Reverse charge that cancels overplating

Conventions and premises

I plate copper with a repeated cycle of two rectangular pulses. The forward pulse deposits metal for a time t_f at a mean current density i_f. The reverse pulse follows without a pause and dissolves metal for a time t_r at a mean current density i_r. Current densities and charges are positive magnitudes, and I write the minus sign for dissolution explicitly. A mean, written ⟨…⟩, is an average over the exposed copper area; masked area does not count. The mean charges per unit area in one cycle, and their ratio, are

q_f = i_f t_f,  q_r = i_r t_r,  ρ = q_r/q_f.

At a given point of the copper the local current density is p_f i_f during plating and p_r i_r during dissolution. This defines the local-to-mean ratios p_f and p_r, and it follows that ⟨p_f⟩ = ⟨p_r⟩ = 1. I call a point overplated if p_f > 1, whether it lies at the edge of a pattern or on a separate line.

I use three premises throughout.

(A) In both directions all the current goes into the reaction Cu²⁺ + 2e⁻ ⇌ Cu. There is no side reaction and no charging of the double layer. The deposit is compact and has molar volume V_m.

(B) At fixed pulse amplitudes, p_f and p_r at a point stay constant during their pulses and from cycle to cycle, and they do not depend on the pulse durations. I can therefore vary ρ through t_r while p_f and p_r stay fixed.

(C) Copper is present at every point throughout the reverse pulse.

Problems 1 to 4 treat p_f and p_r as known. Problems 5 to 7 derive them for an isolated line beside a dense pattern, and Problems 8 and 9 design a cycle for that line.

Problem 1. Local and mean thickness

Find the net thickness h gained at a point after N cycles, and its mean. For 0 < ρ < 1, decide when the reverse pulse lowers the ratio h/⟨h⟩.

Solution. By Faraday's law a charge q per unit area deposits or removes q/(2F) moles per unit area, where F is the Faraday constant. The thickness per unit charge density is therefore K = V_m/(2F). In one cycle the point receives the charge p_f q_f and gives back p_r q_r, so

h = NK(p_f q_f − p_r q_r) = NKq_f (p_f − p_r ρ).  (1)

I average over the copper and use ⟨p_f⟩ = ⟨p_r⟩ = 1:

⟨h⟩ = NKq_f (1 − ρ).  (2)

The mean growth is positive when ρ < 1. To divide (1) by (2) I write p_f − p_r ρ as p_f (1 − ρ) − (p_r − p_f)ρ, which gives

h/⟨h⟩ = p_f − (p_r − p_f) ρ/(1 − ρ).  (3)

Without a reverse pulse the thickness ratio is p_f. For 0 < ρ < 1 the factor ρ/(1 − ρ) is positive, so the sign of p_r − p_f decides the effect. If p_r > p_f, the reverse pulse lowers the ratio. If p_r = p_f, it removes metal and leaves the ratio unchanged. If p_r < p_f, it raises the ratio.

Thus it is not enough that an overplated point dissolves faster than the mean. With 1 < p_r < p_f the point does dissolve faster than the mean, and its relative excess still grows.

Problem 2. The cancelling charge ratio

Find the value ρ* at which the net thickness at a point equals the mean. For an overplated point, find the condition under which this happens with positive growth.

Solution. I subtract (2) from (1):

h − ⟨h⟩ = NK[(p_f − 1)q_f − (p_r − 1)q_r].

The first term in the bracket is the excess charge deposited at the point, and the second is the excess charge dissolved there. For p_r ≠ 1 they cancel at

ρ* = q_r/q_f = (p_f − 1)/(p_r − 1).  (4)

Neither N nor K appears, so the cancellation is complete at the end of every cycle. The fraction of the forward charge that remains as metal is

1 − ρ* = (p_r − p_f)/(p_r − 1).  (5)

Now I take p_f > 1 and go through the possible values of p_r.

If p_r < 1, equation (4) gives a negative ratio, which no pair of positive charges can supply. Both pulses add to h − ⟨h⟩.

If p_r = 1, the reverse pulse drops out of h − ⟨h⟩, and the excess remains whatever q_r is.

If 1 < p_r < p_f, then ρ* > 1. Local and mean thickness changes agree, but both are negative: the cycle strips copper that was there before.

If p_r = p_f, then ρ* = 1. The two changes agree because both are zero.

If p_r > p_f, then 0 < ρ* < 1, and the common thickness is

h = ⟨h⟩ = NKq_f (p_r − p_f)/(p_r − 1) > 0.

An overplated point can therefore be brought to the mean with positive growth if and only if p_r > p_f. In that case p_r q_r < p_f q_f, so each reverse pulse removes less at the point than the preceding forward pulse laid down, and premise (C) is met there.

Problem 3. Duration, cost and tolerance

Take p_r > p_f > 1. Find the reverse time that cancels the excess, the net growth rate, and the charge passed per unit of charge retained. Then find the range of ρ that keeps the point within a fraction δ of the mean, for 0 < δ < p_f − 1.

Solution. From ρ = i_r t_r/(i_f t_f), the reverse time is

t_r = ρ* t_f i_f/i_r.  (6)

I define the net current density i_net as the retained charge per cycle divided by the period. With (6) the period is t_f (1 + ρ* i_f/i_r), so

i_net = (q_f − q_r)/(t_f + t_r) = i_f (1 − ρ*)/(1 + ρ* i_f/i_r).  (7)

The mean thickness grows at the rate K i_net. The numerator of (7) accounts for the metal dissolved again, and the denominator for the time spent dissolving it.

The charge passed in both directions, divided by the charge retained, is

C = (1 + ρ*)/(1 − ρ*) = (p_r + p_f − 2)/(p_r − p_f).  (8)

As p_r comes down toward a fixed p_f, the net rate goes to zero and C grows without bound.

For the tolerance I define the relative excess ε = h/⟨h⟩ − 1. Differentiating (3) gives

dε/dρ = −(p_r − p_f)/(1 − ρ)²,

which is negative. The excess thus falls steadily from p_f − 1 at ρ = 0, passes through zero at ρ*, and turns into a deficit beyond it. From (1) and (2), ε(1 − ρ) = (p_f − 1) − (p_r − 1)ρ. This is linear in ρ, and its solution is

ρ(ε) = (p_f − 1 − ε)/(p_r − 1 − ε).  (9)

The point stays within the fraction δ of the mean for ρ(δ) ≤ ρ ≤ ρ(−δ).

Problem 4. One ratio for the whole surface

A cycle has a single value of ρ, whereas (4) belongs to one point. When does one ρ > 0 level every point? Examine a surface of two uniform zones and a surface of three.

Solution. By Problem 2, h = ⟨h⟩ everywhere if and only if

p_f − 1 = ρ(p_r − 1) at every point.  (10)

The departures from the mean must have the same shape in the two directions, with ρ as the scale factor between them.

Take two zones, L and D, with fractions f and 1 − f of the copper area. In either direction their ratios obey f p_L + (1 − f)p_D = 1, so

p_D − 1 = −[f/(1 − f)](p_L − 1).

The factor in square brackets is fixed by the areas and is the same in both directions. Multiplying (10) for zone L by minus this factor gives (10) for zone D. With two zones, the ratio that levels one also levels the other.

For three zones a counterexample settles the matter. I take equal areas, with p_f equal to 6/5, 1 and 4/5, and with p_r equal to 8/5, 4/5 and 3/5 in the same order. Both sets average to 1. Equation (4) asks for ρ* = 1/3 in the first zone, 0 in the second and 1/2 in the third. No single cycle levels all three, so beyond two zones (4) is a statement about the chosen point unless (10) holds as well.

Problem 5. An isolated line beside a dense pattern

The wafer is the plane y = 0, and an electrolyte of uniform composition and conductivity κ fills y > 0. A dense pattern occupies −W ≤ x ≤ 0, and an isolated line occupies g ≤ x ≤ g + w. Both are infinitely long, and the rest of the plane is an insulating mask. Copper is exposed on a fraction θ of the pattern. Find the relation between the current densities i_L on the line and i_D on the copper of the pattern.

I adopt the following model. The surface is flat and stays flat, with a mask of zero height. A seed layer holds all the copper at one potential. The counter electrode is so distant that it contributes the same potential to both zones. The pattern is replaced by a continuous sheet that draws θi_D per unit wafer area. Each zone carries a uniform current density, and the electrode law is imposed on the potential averaged over that zone. The magnitude η of the overpotential is an increasing function of the local current density. This function is the same on both zones and constant in time, and it may differ between plating and dissolution.

Solution. I begin with plating. The electrolyte potential φ obeys Laplace's equation, and the current density in the liquid is −κ∇φ. Consider a filament on the wafer that draws a current λ per unit length. The current converges radially, so none crosses the mask, and at a distance s it passes through a half circle of length πs. Hence κ dφ/ds = λ/(πs), and

φ = [λ/(πκ)] ln(s/ℓ) + constant,

where ℓ is an arbitrary reference length. The potential of the two zones is a superposition of such filaments. To average it I need the mean of the logarithm for two points in the same strip and for two points in different strips.

For two points placed uniformly in a strip of width w, the separation divided by w is a variable u with probability density 2(1 − u) between 0 and 1. The mean logarithm is

ln(w/ℓ) + ∫₀¹ 2(1 − u) ln u du = ln(w/ℓ) − 3/2.

The same holds for the pattern with W in place of w.

For one point in each strip the separation is g + a + a′, with a between 0 and W and a′ between 0 and w. I write the mean logarithm as ln(G/ℓ), which defines the geometric mean distance G. The function Φ(u) = (u²/2)[ln(u/ℓ) − 3/2] of a length u has second derivative ln(u/ℓ), so the two integrations give

ln(G/ℓ) = [Φ(g + W + w) − Φ(g + W) − Φ(g + w) + Φ(g)]/(wW).  (11)

The line draws w i_L per unit length and the pattern draws θW i_D. With a common constant φ₀, the averaged potentials are

φ_L = φ₀ + [w i_L (ln(w/ℓ) − 3/2) + θW i_D ln(G/ℓ)]/(πκ),

φ_D = φ₀ + [w i_L ln(G/ℓ) + θW i_D (ln(W/ℓ) − 3/2)]/(πκ).

In the difference both φ₀ and ℓ drop out. I find φ_L − φ_D = r_D i_D − r_L i_L, where

r_L = [w/(πκ)] [ln(G/w) + 3/2],
r_D = [θW/(πκ)] [ln(G/W) + 3/2].  (12)

These coefficients have the units of resistance times area, and they include the effect of each zone on the other.

In plating, a higher electrolyte potential at fixed metal potential means a larger overpotential, so η(i_L) − η(i_D) = φ_L − φ_D. In dissolution the currents reverse, which changes the sign of φ_L − φ_D, and a lower electrolyte potential now means a larger overpotential. The two sign changes cancel. In both directions the magnitudes obey

η(i_L) + r_L i_L = η(i_D) + r_D i_D.  (13)

From here on I take geometries with r_D > r_L > 0. If i_L were less than or equal to i_D, the left side of (13) would be smaller than the right. Therefore m = i_L/i_D exceeds 1.

The line holds the fraction f = w/(w + θW) of the copper. The mean current density of a pulse is i = f i_L + (1 − f)i_D = i_D (1 − f + fm), so the local-to-mean ratio of the line is

p = m/(1 − f + fm).  (14)

It equals 1 at m = 1, and dp/dm = (1 − f)/(1 − f + fm)² is positive. The line is therefore overplated. No time appears in (13) or (14), so the model satisfies premise (B). In what follows, p_f and p_r refer to the line.

Problem 6. A linear electrode law

Suppose η = r_k i at each zone, where i is the local current density and the kinetic coefficient r_k is positive and the same in both directions. Can any choice of pulse amplitudes and durations level the line with positive growth?

Solution. Equation (13) becomes (r_k + r_L)i_L = (r_k + r_D)i_D, so

m = (r_k + r_D)/(r_k + r_L).

The amplitude has dropped out. By (14), p_r = p_f for any pair of pulses. Equation (3) then gives h/⟨h⟩ = p_f for every ρ < 1, and (4) gives ρ* = 1. The answer is no: the reverse pulse removes copper in the same proportions in which the forward pulse deposited it.

If the two directions have different values of r_k, the derivative

dm/dr_k = −(r_D − r_L)/(r_k + r_L)² < 0

shows that p_r > p_f is equivalent to a smaller r_k in dissolution than in plating. With a linear law the amplitudes have no part in that condition.

Problem 7. A Tafel electrode law

Now suppose that within each pulse the opposing partial reaction is left out and the Tafel law holds: η = b ln(i/i₀) for the local current density i. The slope b is defined with the natural logarithm and equals b_f in plating and b_r in dissolution. Find the condition for p_r > p_f, and the limit of ρ* for a weak ohmic drop.

Solution. The exchange current density i₀ is the same on both zones and cancels in (13), leaving

b ln m = i_D (r_D − r_L m).

I insert i_D = i/(1 − f + fm), where i is again the mean of the pulse, and define J = i/b. Then

J = (1 − f + fm) ln m/(r_D − r_L m).  (15)

Since J > 0 and m > 1, the denominator must be positive, so 1 < m < r_D/r_L. On this interval the three factors 1 − f + fm, ln m and 1/(r_D − r_L m) are positive and increasing. Their product rises from zero at m = 1 to infinity at m = r_D/r_L. Each J therefore gives one root m, and this root increases with J.

By (14), p also increases with J. The geometry is common to both directions, so p is the same function of J in both. With J_f = i_f/b_f and J_r = i_r/b_r, the condition p_r > p_f becomes

i_r/b_r > i_f/b_f.  (16)

For equal slopes the reverse pulse must have the larger amplitude. For b_r < b_f the threshold amplitude, i_f b_r/b_f, lies below the forward amplitude.

A weak ohmic drop means r_D J → 0 at fixed r_L/r_D and f, so that m → 1. To first order in m − 1, equation (15) gives m − 1 = (r_D − r_L)J, and (14) gives p − 1 = (1 − f)(m − 1). Together,

p − 1 = (1 − f)(r_D − r_L)J to first order in J.

The geometric factor cancels in (4). When this limit is taken for both pulses at fixed J_f/J_r,

ρ* → J_f/J_r = (i_f b_r)/(i_r b_f).  (17)

At finite r_D J, I solve (15) for each pulse and use (14) and (4).

Problem 8. A cycle for the copper line

A line of width w = 20 µm lies at a gap g = 5 mm from a pattern of width W = 10 mm with exposed fraction θ = 0.5. The forward pulse has i_f = 20 mA/cm² and t_f = 100 ms, and the reverse amplitude is i_r = 40 mA/cm². The target mean thickness is 2 µm.

I use the model of Problems 5 and 7 with four assumed parameters: a conductivity κ = 50 S/m, slopes b_f = 50 mV and b_r = 20 mV, and a molar volume V_m = 7 cm³/mol. All results below belong to this model of a copper bath and deposit. Find the overplating without reversal, the reverse time that cancels it, and the plating time.

Solution. I start with the geometry. Equation (11) gives G = 9.57 mm, and (12) gives

r_L = 0.00977 Ω cm²,  r_D = 0.463 Ω cm².

Their ratio r_D/r_L is 47.5, so the premise r_D > r_L > 0 is met. The line holds the fraction f = 0.00398 of the copper.

For the forward pulse r_D J_f = 0.185. The root of (15) is m = 1.198, and (14) gives

p_f = 1.197.

Steady plating at i_f would put 2.394 µm on the line and 1.998 µm on the pattern. The line would exceed the mean by 19.7 percent.

For the reverse pulse, condition (16) requires i_r > 8 mA/cm², which the given amplitude meets. Here r_D J_r = 0.927, the root of (15) is m = 2.399, and

p_r = 2.386.

This is greater than p_f. Equation (4) now gives

ρ* = 0.197/1.386 = 0.142.

The forward charge is q_f = 2 mC/cm², so the cancelling reverse charge is q_r = 0.284 mC/cm². By (6) the reverse pulse lasts t_r = 7.11 ms.

I check the balance over one cycle with (1). The line gains 0.868 nm and loses 0.246 nm. The pattern gains 0.725 nm and loses 0.103 nm. Each keeps 0.622 nm, as the two-zone result of Problem 4 requires. Each also loses less than it has just gained, so premise (C) holds on both.

Equation (7) gives i_net = 16.0 mA/cm², a growth rate of 5.81 nm/s. The target thickness takes 344 s, compared with 276 s for steady plating at i_f. By (8), the charge passed is 1.33 times the charge retained.

To separate the effect of reversal from that of slower growth, I also solve (15) for steady plating at the current density i_net. That process takes the same time as the pulsed one and leaves the line 15.5 percent above the mean. At equal growth rate, the pulsed cycle leaves no excess.

Problem 9. Choosing and holding the reverse pulse

For the same line, bath and forward pulse, find how the cancelling cycle depends on the reverse amplitude. For the amplitude of Problem 8, find the range of t_r that holds the line within 1 percent of the mean, and decide whether the limit (17) would meet that tolerance.

Solution. The forward ratio stays at p_f = 1.197. For each reverse amplitude I solve (15) and then apply (14), (4), (6), (7) and (8).

i_r (mA/cm²) | p_r | ρ* | t_r (ms) | i_net (mA/cm²) | C
10 | 1.252 | 0.783 | 157 | 1.69 | 8.21
20 | 1.560 | 0.351 | 35.1 | 9.60 | 2.08
40 | 2.386 | 0.142 | 7.11 | 16.0 | 1.33
80 | 5.012 | 0.0491 | 1.23 | 18.8 | 1.10

The trends follow from the earlier results. A larger i_r raises p_r by Problem 7, and a larger p_r lowers ρ* by (4). The reverse pulse then becomes shorter, the net rate rises and less charge is spent on metal that is dissolved again.

Below the threshold of (16) the cancellation loses its use. At i_r = 5 mA/cm² I find p_r = 1.119, which lies between 1 and p_f. Equation (4) then asks for ρ* = 1.65, and that cycle removes more copper than it deposits.

All the curves of the line's excess ε against ρ, drawn from (3) for five reverse amplitudes, start at 19.7 percent, because I hold i_f at 20 mA/cm². The excess stays constant at the threshold i_r = 8 mA/cm², grows with ρ at a smaller amplitude and falls at a larger one. It crosses zero at ρ* = 0.142 for 40 mA/cm² and at 0.351 for 20 mA/cm², while the crossing for 10 mA/cm² lies beyond the plotted range.

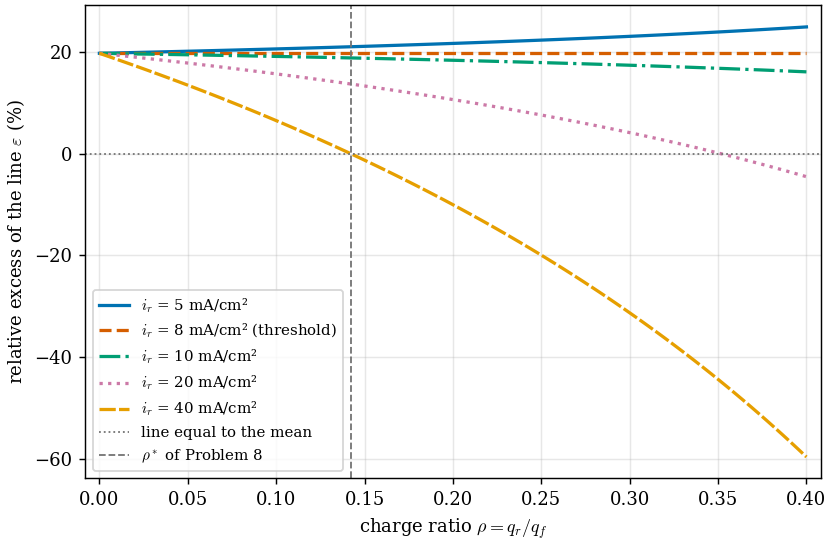

For i_r = 40 mA/cm², equation (9) with δ equal to 1 percent gives

0.136 ≤ ρ ≤ 0.148,

which corresponds to reverse times from 6.79 ms to 7.41 ms. At the shorter time the line is too thick by the allowed amount, and at the longer time it is too thin by that amount.

The limit (17) would give ρ = 0.200, which is above this range. By (3) it would leave the line 10.0 percent thinner than the mean, so this design needs the roots of (15).

In the model, a forward pulse of 100 ms at 20 mA/cm² followed by a reverse pulse of 7.11 ms at 40 mA/cm² returns 14.2 percent of the forward charge. It brings the isolated line and the dense pattern to the same thickness of 2 µm in 344 s.